\section*{The crystal and its reference}

\textbf{Lecturer.} The Einstein molecule is a reference system from which the Helmholtz free energy of a crystal is reached by integration. Take NaCl modelled by Joung--Cheatham ions: $n$ cations and $n$ anions, $N=2n$, in a periodic cubic box of volume $V$ at temperature $T$. Each species occupies a face-centred cubic lattice of cube edge $a$, the box holds a whole number of cubes, and the primitive cell has volume $v=V/n=a^3/4$. We use two premises about the potential energy $U$: it is unchanged by a common translation of all ions, and by an exchange of like ions. With $\beta=1/kT$ and cation and anion masses $m_+$ and $m_-$, the thermal wavelengths are
\begin{equation}
\Lambda_\pm=\frac{h}{\sqrt{2\pi m_\pm kT}},\qquad \Lambda=\sqrt{\Lambda_+\Lambda_-}.
\end{equation}

\textbf{Student.} Those two premises would fit a melt as well. What makes this a crystal?

\textbf{Lecturer.} A restriction on the configurations. Call one cation ion 1, and lay the lattice, in a fixed orientation, with a cation site on it. We assume that the Boltzmann weight lies where every other site has one ion of its own kind within a distance $a/4$, and that it vanishes toward the edge of this region. Sites are at least $a/2$ apart, so different assignments of the other ions to sites give disjoint regions.

For one assignment let $\mathbf R_i$ be the site of ion $i$ in a lattice at rest in the box, $\mathbf u_i=\mathbf r_i-\mathbf R_i$ its displacement, and $\mathbf w_i=\mathbf u_i-\mathbf u_1$. The Einstein molecule has the same regions as the solid, with $U$ replaced in each by
\begin{equation}\label{eq:UE}
U_E=\Lambda_E\sum_{i=2}^{N}|\mathbf w_i|^2 .
\end{equation}
Here $\Lambda_E$ is an energy per squared length, and the force constant is $\kappa=2\Lambda_E$. We take the springs stiff enough that Gaussian integrals over $|\mathbf w_i|<a/4$ may be extended to all space.

\textbf{Student.} But ion 1 is supposed to be fixed, and in Eq.~\eqref{eq:UE} it can go anywhere.

\textbf{Lecturer.} It carries the anchors of the springs with it. Both $U$ and $U_E$ are functions of the $\mathbf w_i$, so we may sample them with ion 1 fixed, provided that its translation is counted separately. I claim that the reference free energy is then
\begin{equation}\label{eq:AEM}
\frac{A_{EM}}{NkT}=\frac1N\ln\frac{n\Lambda^3}{V}
+\frac32\left(1-\frac1N\right)\ln\frac{\Lambda_E\Lambda^2}{\pi kT}.
\end{equation}

\section*{First derivation: the configuration integral}

\textbf{Lecturer.} Start from the classical partition function with the momenta integrated out. Since $\Lambda_+^{3n}\Lambda_-^{3n}=\Lambda^{3N}$,
\begin{equation}
Q=\frac{1}{(n!)^2\Lambda^{3N}}\int d^3r_1\cdots d^3r_N\,e^{-\beta U}.
\end{equation}
In each region change variables to $\mathbf r_1,\mathbf w_2,\dots,\mathbf w_N$. The transformation is triangular with ones on the diagonal, so its Jacobian is 1. The integrand does not depend on $\mathbf r_1$, whose integral gives $V$. The remaining cations can be assigned to sites in $(n-1)!$ ways and the anions in $n!$ ways, and by exchange symmetry all these regions contribute equally. Hence
\begin{equation}\label{eq:Qsol}
Q=\frac{(n-1)!\,n!\,V}{(n!)^2\Lambda^{3N}}\,I=\frac{v}{\Lambda^{3N}}\,I,
\qquad I=\int\prod_{i=2}^{N}d^3w_i\;e^{-\beta U},
\end{equation}
where $I$ extends over one region.

\textbf{Student.} I count $(n!)^2$ ways of putting labelled ions on the sites. They cancel the prefactor completely, and that leaves $V$ where you have $v$.

\textbf{Lecturer.} You have counted every configuration $n$ times. Modulo the box there are $n$ lattice vectors, and a shift by any of them turns one labelled lattice into another. When ion 1 sweeps the box, it already visits all $n$ cation sites. You may keep all $n\,(n-1)!\,n!$ labelled lattices and cancel the prefactor, but ion 1 must then stay within one primitive cell. Both counts give $v$.

Now replace $U$ by $U_E$. The integral splits into $N-1$ identical factors,
\begin{equation}\label{eq:IEM}
I_{EM}=\left(\int_0^\infty 4\pi w^2e^{-\beta\Lambda_Ew^2}\,dw\right)^{N-1}
=\left(\frac{\pi}{\beta\Lambda_E}\right)^{3(N-1)/2}.
\end{equation}
Give each factor three powers of $\Lambda$, which leaves three for $v$:
\begin{equation}\label{eq:QEM}
Q_{EM}=\frac{v}{\Lambda^3}\,\gamma^{-3(N-1)/2},
\qquad \gamma=\frac{\beta\Lambda_E\Lambda^2}{\pi}.
\end{equation}
Then $A_{EM}=-kT\ln Q_{EM}$ is Eq.~\eqref{eq:AEM}.

\textbf{Student.} Why does the first logarithm contain $n$ and not the number of particles?

\textbf{Lecturer.} Because $n$ counts the translations that map the crystal onto itself. For one species on a Bravais lattice there are $N$ of them. The $N\,(N-1)!$ labelled lattices cancel $1/N!$, particle 1 keeps the volume $V/N$, and the same steps give
\begin{equation}\label{eq:mono}
\frac{A_{EM}}{NkT}=\frac1N\ln\frac{N\Lambda^3}{V}
+\frac32\left(1-\frac1N\right)\ln\frac{\Lambda_E\Lambda^2}{\pi kT}.
\end{equation}
In rock salt, a shift that puts cations on anion sites is not a relabelling of like ions. Using Eq.~\eqref{eq:mono} there would raise $A_{EM}$ by $kT\ln2$.

\section*{Second derivation: the spectrum}

\textbf{Student.} Everything so far rests on dividing one factorial by another. Can you get the result without them?

\textbf{Lecturer.} Yes, by summing over quantum states and keeping the leading order in $\hbar$. Take spinless ions with wave functions symmetric under exchange of like ions and confined to the disjoint regions. Introduce the total mass $M=n(m_++m_-)$ and the displacement of the centre of mass,
\begin{equation}\label{eq:X}
\mathbf X=\sum_{i=1}^N\mu_i\mathbf u_i,\qquad \mu_i=\frac{m_i}{M}.
\end{equation}
In one region the Hamiltonian $H$ is the sum of the kinetic energy of $\mathbf X$ and an internal part, whose partition function we call $Q_{\rm int}$. The centre of mass has energies $\hbar^2K^2/2M$, with the wave vectors $\mathbf K$ allowed by the periodic box.

A permutation of like ions does one of two things. It may carry our region into another, and then it merely dictates the wave function there. Or it may move every label along one lattice vector $\mathbf t$, and then it restricts the states within our region. There are $n$ operators $T_{\mathbf t}$ of this second kind. Each shifts $\mathbf X$ by $\mathbf t$ and permutes the internal displacements. They form a group, so their average projects onto the allowed states:
\begin{equation}
Q=\frac1n\sum_{\mathbf t}\mathrm{Tr}\left(T_{\mathbf t}\,e^{-\beta H}\right).
\end{equation}
Each trace is a centre-of-mass factor times an internal factor. By Poisson summation the former is
\begin{equation}
\sum_{\mathbf K}e^{i\mathbf K\cdot\mathbf t}\,e^{-\beta\hbar^2K^2/2M}
=\frac{V}{\Lambda_M^3}\sum_{\mathbf L}e^{-\pi|\mathbf t+\mathbf L|^2/\Lambda_M^2},
\end{equation}
where $\mathbf L$ runs over the periods of the box and $\Lambda_M=h/\sqrt{2\pi MkT}$. The internal factor has modulus at most $Q_{\rm int}$, because a permutation is unitary. As $\hbar\to0$ we have $\Lambda_M\to0$, and every term with $\mathbf t+\mathbf L\ne0$ vanishes relative to the term with $\mathbf t=\mathbf L=0$. Therefore
\begin{equation}\label{eq:Qcm}
Q=\frac{v}{\Lambda_M^3}\,Q_{\rm int}.
\end{equation}

\textbf{Student.} I object. $U_E$ singles out ion 1, so it lacks the symmetry you have just used.

\textbf{Lecturer.} I used the symmetry of the solid, to obtain the factor in front of $Q_{\rm int}$. The reference keeps that factor and replaces the internal potential by $U_E$. What remains is to find its normal modes. Along one Cartesian direction the equations of motion are
\begin{equation}
m_+\ddot u_1=\kappa\sum_{i=2}^N(u_i-u_1),\qquad
m_i\ddot u_i=-\kappa(u_i-u_1)\quad(i\ge2).
\end{equation}
Put $\omega_\pm^2=\kappa/m_\pm$. If the other $n-1$ cations move with displacements that sum to zero, ion 1 feels no force and stays at rest. This gives $n-2$ modes of frequency $\omega_+$. The anions likewise give $n-1$ modes of frequency $\omega_-$.

\textbf{Student.} That makes $N-3$ modes, and ion 1 has not moved in any of them.

\textbf{Lecturer.} In the last three, ion 1 has amplitude $x$, all other cations share an amplitude $y$, and all anions share an amplitude $z$:
\begin{equation}
\omega^2\begin{pmatrix}x\\y\\z\end{pmatrix}=
\begin{pmatrix}
(2n-1)\omega_+^2&-(n-1)\omega_+^2&-n\omega_+^2\\
-\omega_+^2&\omega_+^2&0\\
-\omega_-^2&0&\omega_-^2
\end{pmatrix}
\begin{pmatrix}x\\y\\z\end{pmatrix}.
\end{equation}
The characteristic equation is
\begin{equation}\label{eq:char}
\omega^2\left[\omega^4-(2n\omega_+^2+\omega_-^2)\,\omega^2
+n\omega_+^2(\omega_+^2+\omega_-^2)\right]=0 .
\end{equation}
The zero root is the translation, already counted in Eq.~\eqref{eq:Qcm}. The product of the other two roots for $\omega^2$ is the constant term in the bracket. The $N-1$ nonzero frequencies thus satisfy
\begin{equation}\label{eq:prod}
\prod_\nu\omega_\nu^2
=\omega_+^{2(n-2)}\,\omega_-^{2(n-1)}\;n\omega_+^2(\omega_+^2+\omega_-^2)
=(\omega_+\omega_-)^N\,\frac{M}{\kappa},
\end{equation}
where the last step uses $n(\omega_+^{-2}+\omega_-^{-2})=M/\kappa$.

An oscillator contributes $1/[2\sinh(\beta\hbar\omega/2)]$ to $Q_{\rm int}$, which is $1/(\beta\hbar\omega)$ at leading order in $\hbar$. The definitions of the wavelengths give $(\beta\hbar)^2\omega_+\omega_-=\gamma$ and $(\beta\hbar)^2\kappa/M=\gamma\Lambda_M^2/\Lambda^2$. With three Cartesian directions,
\begin{equation}
Q_{\rm int}=\Big[\prod_\nu(\beta\hbar\omega_\nu)^2\Big]^{-3/2}
=\left[\gamma^{N-1}\frac{\Lambda^2}{\Lambda_M^2}\right]^{-3/2}
=\frac{\Lambda_M^3}{\Lambda^3}\,\gamma^{-3(N-1)/2}.
\end{equation}
Insert this in Eq.~\eqref{eq:Qcm}. The wavelength $\Lambda_M$ cancels, and we recover Eq.~\eqref{eq:QEM} and hence Eq.~\eqref{eq:AEM}. The result is symmetric in the two masses, so choosing an anion as ion 1 gives the same value.

\section*{From the reference to the solid}

\textbf{Student.} I could instead tie all $N$ ions to their sites and hold the centre of mass. That Einstein crystal has a different free energy. How can both references be right?

\textbf{Lecturer.} Each has its own path to the solid. For ours, take $U_\lambda=U_E+\lambda(U-U_E)$ with ion 1 fixed. Differentiating the logarithm of the configuration integral with respect to $\lambda$ and integrating back gives
\begin{equation}\label{eq:TI}
\Delta A_{EM}=\int_0^1\langle U-U_E\rangle_\lambda\,d\lambda=-kT\ln\frac{I}{I_{EM}},
\end{equation}
where the average is canonical in $U_\lambda$. By Eq.~\eqref{eq:Qsol}, the solid has $A_{\rm sol}=A_{EM}+\Delta A_{EM}$.

Your path starts from $\Lambda_E\sum_{i=1}^N|\mathbf u_i|^2$ under the constraint $\mathbf X=0$. Since $\mathbf X=\mathbf u_1+\sum_{i\ge2}\mu_i\mathbf w_i$, replacing $\mathbf u_1$ by $\mathbf X$ at fixed $\mathbf w_i$ has unit Jacobian. Integrating $e^{-\beta U}\delta^3(\mathbf X)$ over all $\mathbf u_i$ therefore gives the same $I$ as before. For your springs without the constraint, each component of $\mathbf X$ is Gaussian with variance $S/(2\beta\Lambda_E)$, where
\begin{equation}
S=\sum_{i=1}^N\mu_i^2=\frac{m_+^2+m_-^2}{n(m_++m_-)^2}.
\end{equation}
The constrained integral is the free one times the probability density at $\mathbf X=0$:
\begin{equation}
I_{EC}=\left(\frac{\pi}{\beta\Lambda_E}\right)^{3N/2}
\left(\frac{\beta\Lambda_E}{\pi S}\right)^{3/2}=I_{EM}\,S^{-3/2}.
\end{equation}
Correcting for the constraint means letting $\mathbf X$ range over one primitive cell, so that $A_{EC}=-kT\ln(vI_{EC}/\Lambda^{3N})$. Your integration yields $\Delta A_{EC}=-kT\ln(I/I_{EC})$. Thus
\begin{equation}\label{eq:EC}
A_{EC}=A_{EM}+\tfrac32kT\ln S,\qquad
\Delta A_{EC}=\Delta A_{EM}-\tfrac32kT\ln S .
\end{equation}
The two sums agree at every $N$. Both equal $-kT\ln(vI/\Lambda^{3N})$, which does not contain $\Lambda_E$.

\section*{A numerical case}

\textbf{Student.} How large are these terms for NaCl?

\textbf{Lecturer.} Take $T=298$~K, $m_+=22.99$~amu and $m_-=35.45$~amu. Impose the compiled lattice constant $a=5.64$~\AA\ (listed by Wikipedia for 300~K), with 5 cubes along each box edge, so that $N=1000$. Assume $\Lambda_E=10$~eV/\AA$^2$; the free energies below belong to this model reference. At $|\mathbf w_i|=a/4$ the Gaussian exponent is $\beta\Lambda_Ea^2/16=774$.

We find $\Lambda=0.1893$~\AA, $v=44.85$~\AA$^3$ and $\gamma=4.441$. The first term of Eq.~\eqref{eq:AEM} is $-0.00880$ and the second is $2.23404$, so
\begin{equation}
\frac{A_{EM}}{NkT}=2.22524.
\end{equation}
Summing over the modes, with the roots of Eq.~\eqref{eq:char}, gives $2.22524$ as well. The corrected Einstein crystal has $A_{EC}/NkT=2.21494$, and by Eq.~\eqref{eq:EC} its integration makes up the difference of $0.01029$.

The Einstein molecule lies above the corrected Einstein crystal at every box size, as the plot of $A_{EM}/NkT$ and $A_{EC}/NkT$ against $N$ shows, with $T$, $a$, $\Lambda_E$ and the masses held at these values and $N$ treated as continuous. Both approach $\tfrac32\ln\gamma=2.23627$ from below, and our box of $N=1000$ ions is marked. The gap between them, $-(3/2N)\ln S$, closes as $(\ln N)/N$ for large $N$, and at each $N$ the two integrations differ by just the amount that cancels it.

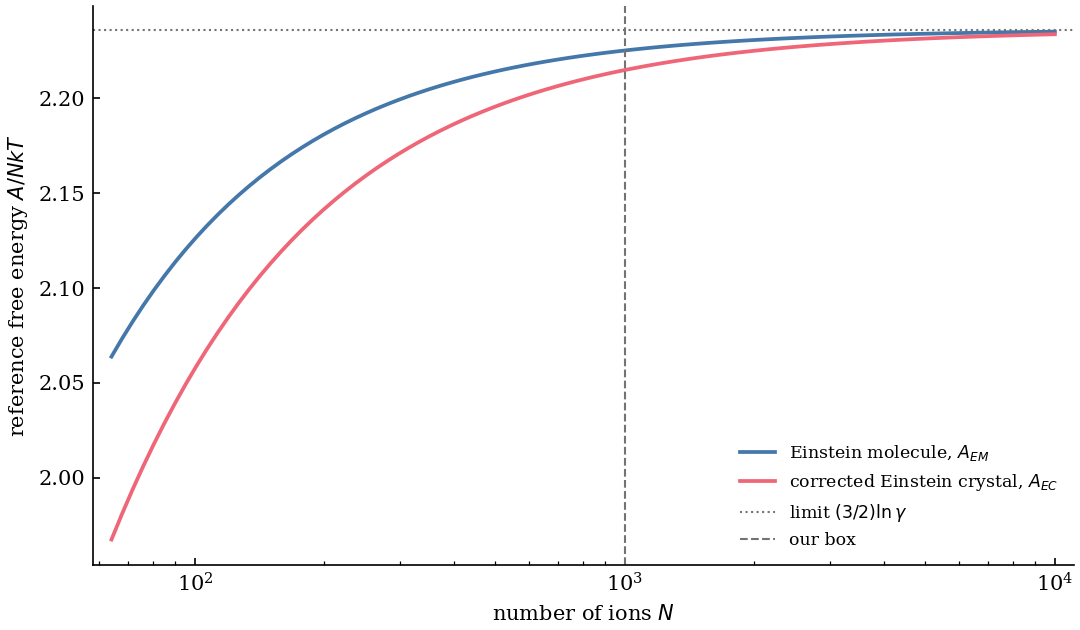

\textbf{Student.} But these springs have $\beta\hbar\omega_+=2.35$, which exceeds 1. Doesn't that spoil the second derivation?

\textbf{Lecturer.} No, because the quantity we want is the classical partition function. It is proportional to $\hbar^{-3N}$, and the expansion in $\hbar$ serves to extract that term from the quantum trace. Equation~\eqref{eq:TI} then connects a classical reference to a classical solid, whatever the value of $\beta\hbar\omega_+$.

\section*{What each route assumes}

\textbf{Student.} Then which premises do the two derivations share?

\textbf{Lecturer.} Both take fixed $N$, $V$ and $T$, a periodic box that fits the lattice, and a potential invariant under translation and under exchange of like ions. Both count one orientation of a crystal without defects, with its weight confined to disjoint regions. Both extend the springs' Gaussians to all space. Their agreement checks the counting and the algebra, and leaves these shared premises untested.

\textbf{Student.} And where do they differ?

\textbf{Lecturer.} The first assumes classical statistics with the prefactor $1/(n!)^2$. It obtains $v$ by counting labelled lattices, and it uses the fact that $U_E$ separates in the $\mathbf w_i$. The masses enter through the momentum integrals.

The second assumes symmetric wave functions of spinless ions and keeps the leading order in $\hbar$. It obtains $v$ from the projection onto allowed states, and it uses the fact that $U_E$ is quadratic. The masses enter through the frequencies and the centre-of-mass motion.

The equality with the Einstein crystal route needs two further conditions. Both calculations must use the same $\Lambda$ and the same cell volume $v$, and the averages along both paths must be equilibrium averages within one region at every $\lambda$.